# Permittivity and bulk modulus of a film with coated-sphere pores

Each quoted line is one statement of the argument; the comment below it supplies the missing steps.

> **Result.** A skeleton of relative permittivity $k_s$ and Poisson ratio 1/5 holds isolated spherical pores at porosity $P$. At film permittivity $k$,
> $$P=\frac{(2k_s+1)(k_s-k)}{(k_s-1)(2k_s+k)},\qquad \frac{K}{K_s}=\frac{1-P}{1+P}.$$

**Comment 1: the premises.** Five premises carry the derivation.

- The skeleton is homogeneous, isotropic and linear. It has relative permittivity $k_s>1$, bulk modulus $K_s$, shear modulus $G_s$ and an assumed Poisson ratio $\nu_s=$ 0.2. Adding pores leaves these constants unchanged.
- A pore has relative permittivity 1 and exerts no traction on its wall.
- Each pore is a sphere of radius $a$, centred in a spherical shell of skeleton with outer radius $b$. The sizes vary from pore to pore, but $a^3/b^3=P$ is the same for all. This is the meaning of "isolated": every pore has its own closed shell.
- The coated spheres fill the film down to a remainder of vanishing volume, which is also skeleton.
- Fields are static, no free charge is present, and strains are small.

Here $k$ and $K$ are the permittivity and bulk modulus of the film, and $0\le P<1$. Tensile stress is positive.

> **Line A.** "Choose $k$ so that the coated sphere does not disturb a uniform field."

**Comment 2: why this can be done.** Place one coated sphere in a homogeneous medium of permittivity $k$ that carries a uniform field $E_0$ along $z$. With $r$ measured from the centre and $\theta$ from the $z$ axis, demand that the potential outside remain $\phi=-E_0r\cos\theta$.

Inside, try $\phi=-h(r)\cos\theta$. Laplace's equation becomes
$$h''+\frac{2}{r}h'-\frac{2}{r^2}h=0 .$$
A power $h=r^n$ solves it if $n(n+1)=2$, so $n=1$ or $n=-2$. The potential must stay finite at the centre, which leaves
$$h=Cr\quad(r<a),\qquad h=Ar+\frac{B}{r^2}\quad(a<r<b).$$

The potential and the normal component of the displacement field are continuous at both surfaces. The latter is proportional to the local permittivity times $h'$. The four conditions are
$$C=A+\frac{B}{a^3},\qquad C=k_s\left(A-\frac{2B}{a^3}\right),$$
$$E_0=A+\frac{B}{b^3},\qquad kE_0=k_s\left(A-\frac{2B}{b^3}\right).$$

There are three amplitudes and four conditions. The fourth unknown is $k$ itself, and this is why an undisturbed exterior is possible at a particular value of $k$. The trial form meets the field equation and every boundary condition, so by the uniqueness theorem of electrostatics it is the solution.

> **Line B.** "Eliminating the amplitudes gives $P$."

**Comment 3: the elimination.** Equate the two expressions for $C$:
$$A+\frac{B}{a^3}=k_sA-\frac{2k_sB}{a^3}
\quad\Rightarrow\quad
\frac{B}{a^3}=gA,\qquad g=\frac{k_s-1}{2k_s+1}.$$
Since $a^3=Pb^3$, it follows that $B/b^3=gPA$. Dividing the fourth condition by the third removes $A$ and $E_0$:
$$\frac{k}{k_s}=\frac{1-2gP}{1+gP}.$$
Multiply out and collect the terms in $P$:
$$k+kgP=k_s-2k_sgP\quad\Rightarrow\quad gP(2k_s+k)=k_s-k .$$
Division by $g(2k_s+k)$ gives the stated porosity,
$$P=\frac{(2k_s+1)(k_s-k)}{(k_s-1)(2k_s+k)} .$$

The end points are correct: $k=k_s$ gives $P=0$, and $k=1$ gives $P=1$. Because $g>0$, the numerator $1-2gP$ falls and the denominator $1+gP$ rises with $P$. Thus $k$ falls steadily with $P$, and each $k$ with $1<k\le k_s$ belongs to one porosity.

**Comment 4: why the porosity is not a linear interpolation.** A volume average of the permittivities would give $k=k_s-(k_s-1)P$. That average presumes the same field in pore and skeleton. The solution above gives instead
$$\frac{C}{E_0}=\frac{1+g}{1+gP}>1\qquad(P<1),$$
so the pore field exceeds the mean field.

The consequence for $k$ follows from averages over the ball $r<b$. The mean field there is $E_0$, because the volume integral of $\nabla\phi$ is fixed by the values of $\phi$ on the surface. The mean displacement field, divided by $\varepsilon_0$, is $kE_0$, because for a divergence-free field the volume integral is fixed by the normal component on the surface. The pore contributes $PC$ to the mean field, and the shell contributes the rest, $E_0-PC$. Hence
$$kE_0=PC+k_s(E_0-PC)\quad\Rightarrow\quad k=k_s-(k_s-1)P\,\frac{C}{E_0}.$$
For $0<P<1$ the film permittivity lies below the linear interpolation. A target $k$ therefore needs less porosity than the interpolation suggests, by the factor $(2k_s+1)/(2k_s+k)$.

> **Line C.** "The same sphere under uniform dilatation gives $K$."

**Comment 5: the displacement in the shell.** Let the surrounding medium have bulk modulus $K$ and displacement $u=er$, where $e$ is the linear strain. The volume strain is $3e$ and the radial stress is $3Ke$.

In the shell the displacement is radial and depends on $r$ alone, so it has no curl. Without body force, the equilibrium equation then reduces to a constant divergence. Call this constant $3\alpha$:
$$\frac{1}{r^2}\frac{d}{dr}\left(r^2u\right)=3\alpha
\quad\Rightarrow\quad
u=\alpha r+\frac{\beta}{r^2}.$$

With the Lamé constant $\lambda_s=K_s-\tfrac23G_s$, the radial stress is
$$\sigma_{rr}=3\lambda_s\alpha+2G_s\frac{du}{dr}
=3\lambda_s\alpha+2G_s\left(\alpha-\frac{2\beta}{r^3}\right)
=3K_s\alpha-\frac{4G_s\beta}{r^3}.$$
The last step uses $3\lambda_s+2G_s=3K_s$.

**Comment 6: the boundary conditions.** The pore wall carries no traction, so $\sigma_{rr}(a)=0$ and
$$\frac{\beta}{a^3}=m\alpha,\qquad m=\frac{3K_s}{4G_s}.$$
Therefore $\beta/b^3=mP\alpha$. At $r=b$ the displacement and the radial stress match those of the surrounding medium:
$$e=\alpha+\frac{\beta}{b^3}=\alpha(1+mP),$$
$$3Ke=3K_s\alpha-\frac{4G_s\beta}{b^3}=3K_s\alpha(1-P).$$
The second line uses $4G_sm=3K_s$. Division gives
$$\frac{K}{K_s}=\frac{1-P}{1+mP}.$$

The two factors have separate origins. The numerator is the volume fraction that carries stress. The denominator arises because the skeleton's volume strain $3\alpha$ is smaller than the imposed volume strain $3e$ when $P>0$; the expanding pore takes up the difference.

> **Line D.** "For Poisson ratio 1/5 the shear modulus drops out."

**Comment 7: where the Poisson ratio enters.** In terms of Young's modulus $E_s$,
$$K_s=\frac{E_s}{3(1-2\nu_s)},\qquad G_s=\frac{E_s}{2(1+\nu_s)},$$
and so
$$m=\frac{3K_s}{4G_s}=\frac{1+\nu_s}{2(1-2\nu_s)}.$$
The condition $m=1$ reads $1+\nu_s=2-4\nu_s$, with the single solution $\nu_s=1/5$. At that value
$$\frac{K}{K_s}=\frac{1-P}{1+P}.$$
For $-1<\nu_s<1/2$, $m$ rises with $\nu_s$. At fixed $P$ between 0 and 1, a skeleton with a larger Poisson ratio thus keeps a smaller fraction of its bulk modulus.

> **Line E.** "What holds for one sphere holds for the film."

**Comment 8: the dielectric case.** Take a bounded volume element of the film and prescribe $\phi=-E_0z$ on its boundary. Its effective permittivity $k_{\rm eff}$ is defined by setting the mean energy density equal to $\tfrac12\varepsilon_0k_{\rm eff}E_0^2$.

Begin with the element filled by a fictitious homogeneous filler of permittivity $k$. Its field is uniform. Replace a ball of filler by a coated sphere of the same outer radius. By Comment 2 the field outside the ball does not change. The energy inside does not change either: in a charge-free ball it is a surface integral of the potential times the normal displacement field, and both are the same as before. The step can be repeated with further disjoint balls of any size, since each of them still lies in a uniform field.

By the Vitali covering theorem, disjoint closed balls can fill a bounded open region up to zero volume. Finitely many of them leave a filler fraction $\rho$ that can be made as small as desired. Now turn this remainder into skeleton.

The actual potential minimises the energy among all potentials with the prescribed boundary values. Two bounds follow:

- Since $k_s\ge k$, the change lowers the energy of no trial potential. The minimum cannot fall, so $k_{\rm eff}\ge k$.
- The potential from before the change is an admissible trial. Its field in the remainder is $E_0$, so $k_{\rm eff}\le k+\rho(k_s-k)$.

As $\rho\to0$, both bounds meet at $k$. The porosity of the element, $P(1-\rho)$, tends to $P$. The direction of $E_0$ was arbitrary, so the result holds for every field direction.

**Comment 9: the elastic case.** Prescribe the displacement $e\mathbf{x}$ on the boundary, where $\mathbf{x}$ is the position vector. Use a filler with bulk modulus $K$ and a shear modulus $G'$ chosen in $0<G'\le G_s$. Uniform dilatation involves no shear, so the value of $G'$ does not enter the matching in Comment 6.

Replacing balls again leaves the exterior and the energy unchanged, because the surface displacement and traction are the same as before. The mean energy density stays at $\tfrac12K(3e)^2=\tfrac92Ke^2$.

When the remaining filler becomes skeleton, neither of its moduli falls, since $K\le K_s$ and $G'\le G_s$. The principle of minimum elastic energy then gives
$$K\le K_{\rm eff}\le K+\rho(K_s-K),$$
and $K_{\rm eff}\to K$ as $\rho\to0$. The same arrangement of spheres serves both properties, which justifies using one $P$ in both formulas.

> **Line F.** "Eliminating $P$ gives the trade-off."

**Comment 10: the closed form.** Put $1-P$ and $1+P$ over the common denominator $(k_s-1)(2k_s+k)$. The numerators are
$$(k_s-1)(2k_s+k)-(2k_s+1)(k_s-k)=3k_s(k-1),$$
$$(k_s-1)(2k_s+k)+(2k_s+1)(k_s-k)=k_s(4k_s-1)-(k_s+2)k .$$
The common denominator cancels in the ratio:
$$\boxed{\frac{K}{K_s}=\frac{3k_s(k-1)}{D},\qquad D=k_s(4k_s-1)-(k_s+2)k}$$
On $1<k\le k_s$, $D$ decreases with $k$ and ends at $3k_s(k_s-1)>0$, so it is positive throughout.

**Comment 11: which property falls faster.** Differentiation at fixed $k_s$ gives
$$\frac{d(K/K_s)}{dk}=\frac{6k_s(2k_s+1)(k_s-1)}{D^2}>0 .$$
As $k$ rises, $D$ falls and this slope grows. The curve is therefore convex and lies on or below its chord from $K/K_s=0$ at $k=1$ to $K/K_s=1$ at $k=k_s$:
$$\frac{K}{K_s}\le\frac{k-1}{k_s-1}<\frac{k}{k_s}\qquad(1<k<k_s).$$
The second inequality, multiplied out, is $k<k_s$. The bulk modulus thus loses a larger fraction of its skeleton value than the permittivity does.

Between the end points, the curve of $K/K_s$ sags below its chord, and the chord itself lies below the line $k/k_s$; all three meet at the pore-free skeleton. They are plotted against the film permittivity $k$ for a skeleton with $k_s=$ 3.2 and Poisson ratio 0.2.

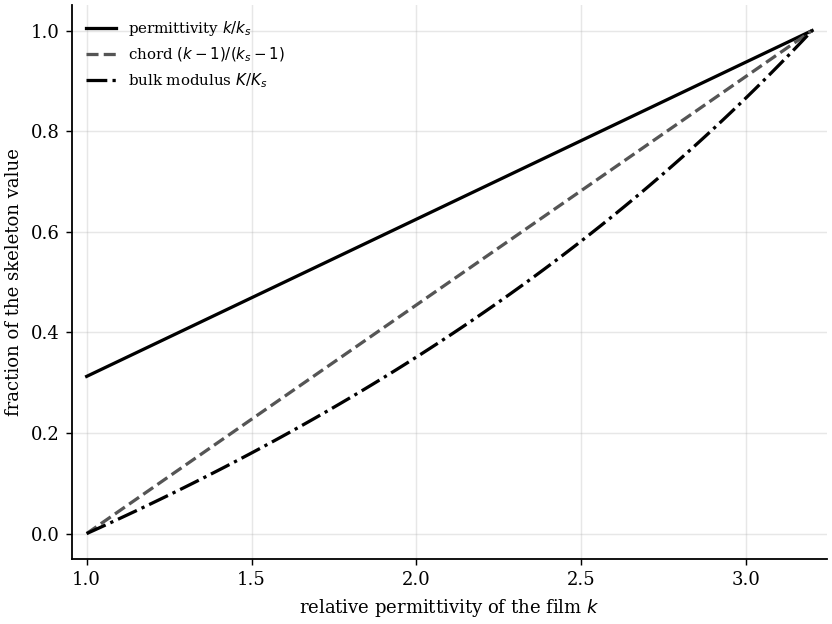

At the start of pore formation the ratio of the two relative losses is
$$\left.\frac{d\ln K}{d\ln k}\right|_{k=k_s}=\frac{4k_s+2}{3(k_s-1)} .$$

> **Illustration.** "A carbon-bridged organosilicate skeleton is taken from $k_s=$ 3.2 to $k=$ 2.4."

**Comment 12: the numbers.** The two permittivities are given conditions, and the Poisson ratio 0.2 is the assumed value from Comment 1. The results belong to this model skeleton. The factors of the porosity formula are

| Factor | Value |
|---|---|
| $2k_s+1$ | 7.4 |
| $k_s-k$ | 0.8 |
| $k_s-1$ | 2.2 |
| $2k_s+k$ | 8.8 |

The product of the first two, divided by the product of the last two, gives $P=$ 0.306. The corresponding radius ratio is $a/b=P^{1/3}=$ 0.674. The bulk modulus follows as
$$\frac{K}{K_s}=\frac{1-P}{1+P},$$
which equals 0.532. The permittivity falls by 25 % and the bulk modulus by 46.8 %.